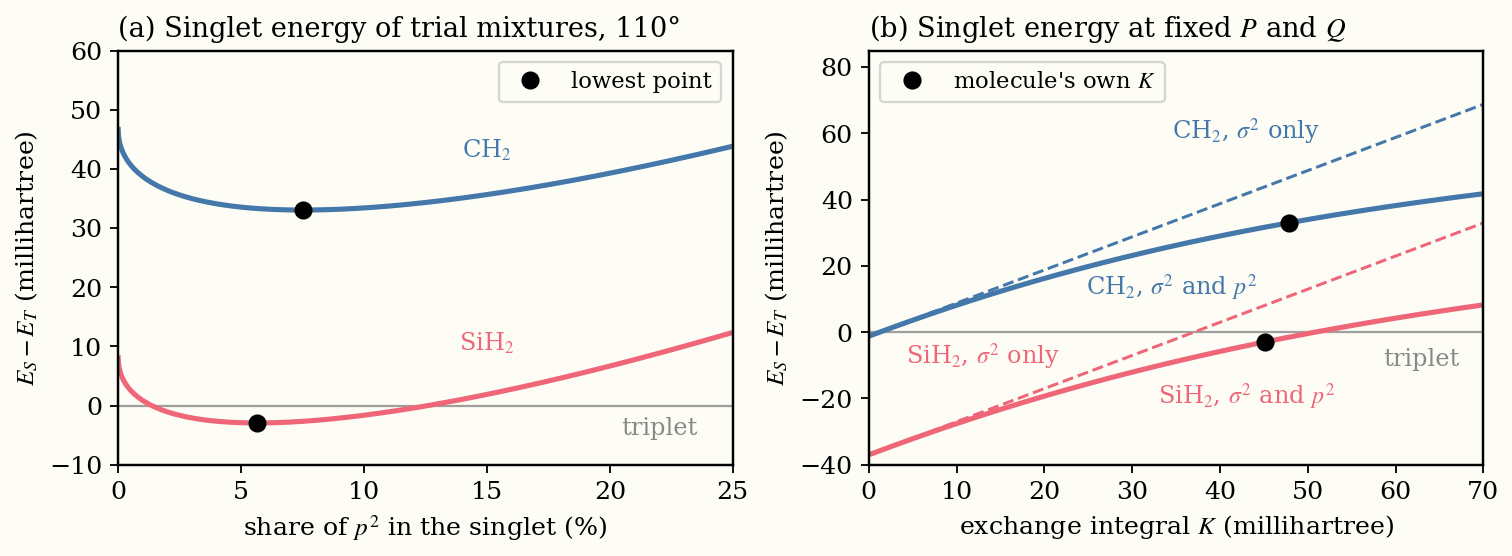

**Exercise**

CH₂ and SiH₂ are both held at 110°, with orbitals taken from the triplet and then frozen. Two electrons occupy the in-plane lone-pair orbital $\sigma$ and the perpendicular orbital $p$. The singlet is a trial mixture of the configurations $\sigma^2$ and $p^2$. If $s$ is the share of $p^2$, its energy relative to the triplet is

$$E(s) = (K-P) + Qs - 2K\sqrt{s(1-s)}.$$

Here $P$ is the cost of promoting an electron from $\sigma$ to $p$ without exchange, $Q$ is the energy of $p^2$ above $\sigma^2$, and $K$ is the exchange integral, which also couples the two configurations.

1. A program skips the minimisation and uses one fixed $s$ for both molecules. Which settings still give both the ground states that minimisation gives?
2. Find $Q$ for SiH₂.
3. For SiH₂, predict the $K$ at which the minimised singlet meets the triplet, with $P$ and $Q$ fixed. Test your prediction on the figure. What does omitting $p^2$ do to the result at the molecule's own $K$?

**Solution**

**1.** The blue curve in (a) stays above the triplet line throughout, so only SiH₂ restricts the choice. Its curve is below the line from about 1.4% to 12.5%. The setting can therefore be far from optimal, but it can't be zero.

The formula shows why. For small $s$ the coupling gain grows as $\sqrt{s}$, the cost only as $s$. The first 1% of $p^2$ already brings most of the possible lowering, while near the minimum an error in $s$ changes the energy only to second order.

**2.** In (a), the salmon curve falls from about 8 at $s=0$ to about −3 at its lowest point, a lowering $C \approx 11$ millihartree. The dot in (b) gives $K \approx 45$. Measured from $\sigma^2$, the two-by-two problem has diagonal elements $0$ and $Q$, coupling $K$ and lowest root $-C$, so

$$C(C+Q)=K^2, \qquad Q=\frac{45^2}{11}-11\approx 173\ \text{millihartree}.$$

The reading of $C$ makes this uncertain by roughly 10.

**3.** With $\sigma^2$ only, the energy is $K-P$, so the salmon dashed line crosses zero at $K=P\approx 37$. With both configurations, the lowest root is zero when

$$(K-P)(K-P+Q)=K^2.$$

The $K^2$ terms cancel, leaving

$$K=\frac{P(Q-P)}{Q-2P}=\frac{37\times136}{99}\approx 51\ \text{millihartree}.$$

Follow the salmon solid curve in (b) to the triplet line: the crossing agrees. An error of 10 in $Q$ would shift the prediction by less than 2.

The black dot lies between the two crossings. At this angle, omitting $p^2$ therefore turns SiH₂ from a singlet into a triplet. The solid curve crosses later because $K$ does two jobs: it favours the triplet through exchange, but it also strengthens the mixing that lowers the singlet. The one-configuration method keeps only the first.